# Elastic energy of a coherent microstructure: two derivations

**Student:** Tetragonal zirconia precipitates sit coherently in a cubic magnesia–zirconia matrix. The energy is claimed to need one function of direction, $B(\mathbf n)$, whatever the shapes. Every precipitate strains every other one. How can that collapse into a function of direction?

**Lecturer:** Let me fix the problem first. Strains are small and the elasticity is linear. Both phases have the same stiffness $C_{ijlm}$, with the usual symmetries. The region is a periodic cell of volume $V$. The shape function $\theta(\mathbf r)$ is 1 in precipitate and 0 in matrix. All precipitates are the same variant, with stress-free strain $e^*$ measured from the unstressed matrix. Repeated indices are summed, and

$$E=\frac12\int_V(\varepsilon-e^*\theta):C:(\varepsilon-e^*\theta)\,d^3r .$$

Interface energy is not included. I expand $\theta=\sum_{\mathbf k}\theta_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}$ with $\theta_{\mathbf k}=V^{-1}\int_V\theta\,e^{-i\mathbf k\cdot\mathbf r}d^3r$, so $\theta_0=f$ is the volume fraction. For $\mathbf k\neq0$, let $\mathbf n=\mathbf k/|\mathbf k|$. Define

$$\sigma^*=C:e^*,\qquad A_{il}(\mathbf n)=C_{ijlm}n_jn_m,\qquad \Omega=A^{-1}.$$

The claim is

$$E=E_0+\frac V2\sum_{\mathbf k\neq0}B(\mathbf n)|\theta_{\mathbf k}|^2,\qquad B(\mathbf n)=e^*:C:e^*-\mathbf n\cdot\sigma^*\cdot\Omega\cdot\sigma^*\cdot\mathbf n .$$

**Student:** And $E_0$ is where you hide what you can't calculate?

**Lecturer:** It is calculable once you say how the cell is held. Write $\varepsilon=\bar\varepsilon+\eta$, where $\bar\varepsilon$ is the mean strain and $\eta_{ij}=\frac12(\partial_iu_j+\partial_ju_i)$ comes from a periodic displacement $\mathbf u$. Then

$$\varepsilon-e^*\theta=(\bar\varepsilon-fe^*)+\big[\eta-e^*(\theta-f)\big].$$

The bracket has zero mean, so the cross term integrates to zero and

$$E_0=\frac V2(\bar\varepsilon-fe^*):C:(\bar\varepsilon-fe^*).$$

If the cell is clamped at $\bar\varepsilon=0$, then $E_0=\frac V2f^2\,e^*:C:e^*$. If it is unloaded and free to change shape, with $C$ positive definite, then $\bar\varepsilon=fe^*$ and $E_0=0$. What remains is the bracket, which contains the waves with $\mathbf k\neq0$.

## First derivation: solve for the displacement

**Lecturer:** Put $\mathbf u=\sum_{\mathbf k\neq0}\mathbf u_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}$. The strain and stress amplitudes are

$$\eta_{\mathbf k}=\frac i2(\mathbf k\otimes\mathbf u_{\mathbf k}+\mathbf u_{\mathbf k}\otimes\mathbf k),\qquad \sigma_{\mathbf k}=C:\eta_{\mathbf k}-\sigma^*\theta_{\mathbf k}.$$

Without body forces, equilibrium demands $\sigma_{\mathbf k}\cdot\mathbf k=0$. Therefore

$$i|\mathbf k|^2A\,\mathbf u_{\mathbf k}=|\mathbf k|\,\sigma^*\mathbf n\,\theta_{\mathbf k}
\quad\Rightarrow\quad
\mathbf u_{\mathbf k}=-\frac{i}{|\mathbf k|}\,\Omega\,\sigma^*\mathbf n\,\theta_{\mathbf k}.$$

**Student:** You inverted $A$ without asking permission.

**Lecturer:** The permission is $\mathbf a\cdot A\mathbf a>0$ for every real $\mathbf a\neq0$ and every $\mathbf n$. A positive definite $C$ grants it, because $\mathbf a\cdot A\mathbf a=X:C:X$ with $X=\frac12(\mathbf n\otimes\mathbf a+\mathbf a\otimes\mathbf n)$, and $X$ vanishes only for $\mathbf a=0$. The same inequality makes the energy of each wave a convex quadratic function of $\mathbf u_{\mathbf k}$. The equilibrium solution is therefore its minimum.

**Student:** Fine. Now the energy. Do I have to square that strain?

**Lecturer:** No. By Parseval's theorem the energy of the waves is

$$E-E_0=\frac V2\sum_{\mathbf k\neq0}\sigma_{\mathbf k}:(\eta_{\mathbf k}-e^*\theta_{\mathbf k})^{\ast},$$

where the star outside the bracket is complex conjugation. Since $\sigma_{\mathbf k}\mathbf n=0$ and every term of $\eta_{\mathbf k}$ has a factor $\mathbf n$, the product $\sigma_{\mathbf k}:\eta_{\mathbf k}^{\ast}$ vanishes. What is left is

$$-\sigma_{\mathbf k}:e^*\,\theta_{\mathbf k}^{\ast}=e^*:C:e^*|\theta_{\mathbf k}|^2-\sigma^*:\eta_{\mathbf k}\,\theta_{\mathbf k}^{\ast}.$$

The displacement gives $\eta_{\mathbf k}=\frac12(\mathbf n\otimes\mathbf b+\mathbf b\otimes\mathbf n)\theta_{\mathbf k}$ with $\mathbf b=\Omega\sigma^*\mathbf n$. Hence $\sigma^*:\eta_{\mathbf k}=(\sigma^*\mathbf n)\cdot\Omega(\sigma^*\mathbf n)\,\theta_{\mathbf k}$, and the coefficient of $|\theta_{\mathbf k}|^2$ is $B(\mathbf n)$.

**Student:** So the length of $\mathbf k$ went out because strain has one factor $|\mathbf k|$ and displacement has one factor $1/|\mathbf k|$.

**Lecturer:** Yes. The precipitates still interact, and the interaction is in $|\theta_{\mathbf k}|^2$, which contains the relative positions.

## Second derivation: bound the energy with stresses

**Student:** One sign slip in the displacement and everything follows it faithfully. Can you get there without solving for $\mathbf u$?

**Lecturer:** Take stress as the unknown. Let $C$ be positive definite and $S=C^{-1}$ the compliance. For any symmetric real tensors $X$ and $\tau$,

$$\frac12X:C:X-\Big(\tau:X-\frac12\tau:S:\tau\Big)=\frac12(X-S:\tau):C:(X-S:\tau)\ge0 .$$

Set $X=\eta-e^*(\theta-f)$. Let $\tau(\mathbf r)$ be any periodic stress with zero mean and $\partial_j\tau_{ij}=0$. Integration by parts gives $\int\tau:\eta\,d^3r=-\int u_i\partial_j\tau_{ij}\,d^3r=0$. So for every displacement and every such stress,

$$\frac12\int_VX:C:X\,d^3r\;\ge\;J[\tau]=-\int_V\Big[(\theta-f)\,\tau:e^*+\frac12\tau:S:\tau\Big]d^3r .$$

**Student:** A lower bound isn't an energy.

**Lecturer:** Then we raise it until it touches. In Fourier form the condition on $\tau$ is $\tau_{\mathbf k}\mathbf n=0$: each wave carries stress in the plane normal to $\mathbf n$ and no traction across it. Choose unit vectors $\mathbf p,\mathbf q$ that complete $\mathbf n$ to an orthonormal frame, and the tensor basis

$$\mathbf p\otimes\mathbf p,\qquad\mathbf q\otimes\mathbf q,\qquad(\mathbf p\otimes\mathbf q+\mathbf q\otimes\mathbf p)/\sqrt2 .$$

In this basis $\tau_{\mathbf k}$ is a three-component vector. Let $g$ hold the three in-plane components of $e^*$, and let $S_{tt}$ be the corresponding $3\times3$ block of $S$. Then

$$\frac{J}{V}=-\sum_{\mathbf k\neq0}\Big[\mathrm{Re}\big(\theta_{\mathbf k}^{\ast}\,g\cdot\tau_{\mathbf k}\big)+\frac12\tau_{\mathbf k}^{\ast}\cdot S_{tt}\tau_{\mathbf k}\Big].$$

Each wave is maximised by $\tau_{\mathbf k}=-S_{tt}^{-1}g\,\theta_{\mathbf k}$, which gives

$$J_{\max}=\frac V2\sum_{\mathbf k\neq0}\big(g\cdot S_{tt}^{-1}g\big)|\theta_{\mathbf k}|^2 .$$

**Student:** Still a bound. Show me that it touches.

**Lecturer:** Look at $Y=S:\tau_{\mathbf k}+e^*\theta_{\mathbf k}$. Its in-plane components are $S_{tt}\tau_{\mathbf k}+g\theta_{\mathbf k}=0$. So $Y$ has only components with at least one index along $\mathbf n$, and it can be written $Y=\frac12(\mathbf n\otimes\mathbf a+\mathbf a\otimes\mathbf n)$. That is the strain of the displacement wave $\mathbf u_{\mathbf k}=-i\mathbf a/|\mathbf k|$. With this displacement $X=S:\tau$ everywhere, the square in the first inequality is zero, and the bound is attained. Thus $E-E_0=J_{\max}$ and

$$B(\mathbf n)=g\cdot S_{tt}^{-1}g .$$

**Student:** That isn't your formula. There is no $\Omega$ in it.

**Lecturer:** There is after a block inversion. Complete the basis with

$$\mathbf n\otimes\mathbf n,\qquad(\mathbf n\otimes\mathbf p+\mathbf p\otimes\mathbf n)/\sqrt2,\qquad(\mathbf n\otimes\mathbf q+\mathbf q\otimes\mathbf n)/\sqrt2,$$

and call this group $n$ and the in-plane group $t$. From $CS=1$ we read off

$$C_{nt}S_{tt}+C_{nn}S_{nt}=0,\qquad C_{tt}S_{tt}+C_{tn}S_{nt}=1,$$

so $S_{tt}^{-1}=C_{tt}-C_{tn}C_{nn}^{-1}C_{nt}$. Let $m$ hold the $n$ components of $e^*$, and let $r=C_{nt}g+C_{nn}m$ be those of $\sigma^*$. Then

$$e^*:C:e^*=g\cdot C_{tt}g+2g\cdot C_{tn}m+m\cdot C_{nn}m,$$
$$r\cdot C_{nn}^{-1}r=g\cdot C_{tn}C_{nn}^{-1}C_{nt}g+2g\cdot C_{tn}m+m\cdot C_{nn}m .$$

Subtracting, $g\cdot S_{tt}^{-1}g=e^*:C:e^*-r\cdot C_{nn}^{-1}r$. With $D=\mathrm{diag}(1,\sqrt2,\sqrt2)$ and vectors referred to the frame $(\mathbf n,\mathbf p,\mathbf q)$, we have $r=D\sigma^*\mathbf n$ and $C_{nn}=DAD$. The factors $D$ cancel, so $r\cdot C_{nn}^{-1}r=(\sigma^*\mathbf n)\cdot\Omega(\sigma^*\mathbf n)$. The two expressions for $B$ agree.

**Student:** And the second one tells me that the misfit along $\mathbf n$ costs nothing.

**Lecturer:** For a wave along $\mathbf n$, yes: $g$ contains only the misfit within the plane. Since $S_{tt}$ is positive definite, $B\ge0$, with equality only if the whole in-plane misfit vanishes.

## One precipitate, and a change of scale

**Student:** What about a single precipitate in an infinite matrix?

**Lecturer:** Let its volume be $v$ and define $\tilde\theta(\mathbf k)=\int\theta\,e^{-i\mathbf k\cdot\mathbf r}d^3r=V\theta_{\mathbf k}$. As $V\to\infty$ the sum becomes

$$E=\frac12\int\frac{d^3k}{(2\pi)^3}B(\mathbf n)|\tilde\theta(\mathbf k)|^2 .$$

The clamped term is $E_0=\frac{v^2}{2V}e^*:C:e^*$, which tends to zero. The free one is zero already.

Now magnify the shape by $\lambda$. Its transform becomes $\lambda^3\tilde\theta(\lambda\mathbf k)$, and substituting $\mathbf k'=\lambda\mathbf k$ gives $E_\lambda=\lambda^6\lambda^{-3}E=\lambda^3E$. The volume also grows by $\lambda^3$, so energy per volume is unchanged. In a periodic cell magnified together with its contents, the coefficients $\theta_{\mathbf k}$ keep their values and directions. At fixed $\bar\varepsilon$, $E/V$ is unchanged too.

**Student:** So elasticity can't choose the size of the precipitates?

**Lecturer:** Not through a uniform magnification under these premises. It can distinguish shapes and arrangements.

## Numbers for a tetragonal misfit

**Student:** Then distinguish some.

**Lecturer:** Take a model cubic oxide with assumed stiffnesses $C_{11}=$ 400 GPa, $C_{12}=$ 100 GPa and $C_{44}=$ 60 GPa. The tetragonal axis is $[001]$, with assumed misfits $e^*_{11}=e^*_{22}=e_a=$ 0.002 and $e^*_{33}=e_c=$ 0.015. The results belong to this model.

Write $s_i$ for the diagonal elements of $\sigma^*$: $s_1=s_2=(C_{11}+C_{12})e_a+C_{12}e_c$ and $s_3=2C_{12}e_a+C_{11}e_c$. The matrix $A$ is a diagonal matrix plus $\kappa\,\mathbf n\otimes\mathbf n$, where $\kappa=C_{12}+C_{44}$ and the diagonal entries are

$$d_i=C_{44}+(C_{11}-C_{12}-2C_{44})n_i^2 ,$$

all positive for the assumed stiffnesses. The Sherman–Morrison formula inverts it:

$$B=2s_1e_a+s_3e_c-\sum_i\frac{s_i^2n_i^2}{d_i}+\frac{\kappa\left(\sum_is_in_i^2/d_i\right)^2}{1+\kappa\sum_in_i^2/d_i}.$$

Along $[001]$ this reduces to $B=2e_a^2\,(C_{11}+C_{12}-2C_{12}^2/C_{11})$, from which $e_c$ has disappeared, as the second derivation requires.

| direction $\mathbf n$ | $\frac12B$ in MPa |
|---|---|
| $[001]$ | 1.80 |
| $[101]$ | 8.39 |
| $[111]$ | 13.1 |
| $[110]$ | 42.9 |
| $[100]$ | 45.2 |

One MPa is one MJ per cubic metre.

**Student:** Those are energies of waves. I asked for precipitates.

**Lecturer:** For an isolated thin plate with normal $\mathbf n_0$, $\tilde\theta$ is narrow in the two directions within the plate and broad along $\mathbf n_0$. As thickness over width goes to zero, the weight $|\tilde\theta|^2$ gathers around $\pm\mathbf n_0$. Its integral over $d^3k/(2\pi)^3$ is $v$, because $\theta^2=\theta$. So $E/v\to\frac12B(\mathbf n_0)$, and the table gives plate energies per precipitate volume. For a sphere $|\tilde\theta|^2$ has no preferred direction, and $E/v$ is half the average of $B$ over all directions, here 20.0 MPa. The plate normal to $[001]$ has the lowest energy of the five plates and lies below the sphere.

The thin-plate limit $E/v\to\frac12B(\mathbf n_0)$ is plotted here for normals tilted from $[001]$ towards $[100]$ and towards $[110]$, with $C_{11}=$ 400 GPa, $C_{12}=$ 100 GPa, $C_{44}=$ 60 GPa, $e_a=$ 0.002 and $e_c=$ 0.015 held fixed. Both curves rise from their common minimum at $[001]$ and cross the sphere's energy on the way to the basal directions. They stay close together, so in these two planes the energy depends much more on the tilt than on the direction of tilting.

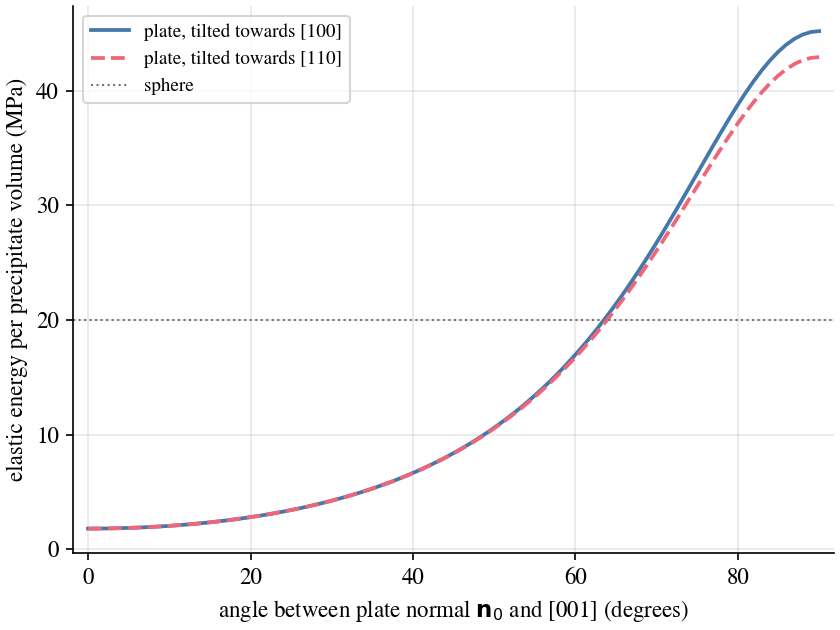

**Student:** Give me one case I can check without a Fourier series.

**Lecturer:** Stack flat layers normal to $\mathbf n_0$, with precipitate fraction $f$, in a free cell. All layers share the in-plane strain $fg$. The in-plane elastic strain is therefore $-(1-f)g$ in precipitate and $fg$ in matrix, and no traction crosses the layers. With in-plane stiffness $S_{tt}^{-1}$,

$$\frac EV=\frac12\big[f(1-f)^2+(1-f)f^2\big]\,g\cdot S_{tt}^{-1}g=\frac12f(1-f)B(\mathbf n_0).$$

The series gives the same. Every wave runs along $\pm\mathbf n_0$, and Parseval's theorem with $\theta^2=\theta$ gives $\sum_{\mathbf k\neq0}|\theta_{\mathbf k}|^2=f-f^2$.

**Student:** And clamping the cell is a minor correction?

**Lecturer:** Calculate it. For $f=$ 0.3 and layers normal to $[001]$, the free cell stores 0.378 MPa. Clamping at $\bar\varepsilon=0$ adds $\frac12f^2\,e^*:C:e^*=$ 4.77 MPa, which is the larger of the two. The boundary condition has to be stated with the result.

## What each route assumes

**Student:** If both routes end at the same formula, do they need the same premises?

**Lecturer:** They share these: small strains, linear elasticity, one stiffness for both phases, a single $e^*$, coherent interfaces with continuous displacement, no body forces, and a periodic cell or its infinite limit. Uniform stiffness is what lets each wave be treated separately. Beyond that they differ.

- **Displacement route.** At prescribed mean strain it needs $A(\mathbf n)$ to be positive definite for every direction. It does not use the compliance. Positive definiteness of the full $C$ enters when the mean strain is released to minimise $E_0$.
- **Stress route.** It takes $C$ itself to be positive definite from the start, which makes the square non-negative. It does not presuppose an equilibrium displacement: the compatible strain is constructed at the maximum of the bound.

**Student:** So the second route asks for more.

**Lecturer:** It asks for more and returns $B\ge0$, together with the condition for $B=0$. The first asks for less and returns the displacement field explicitly.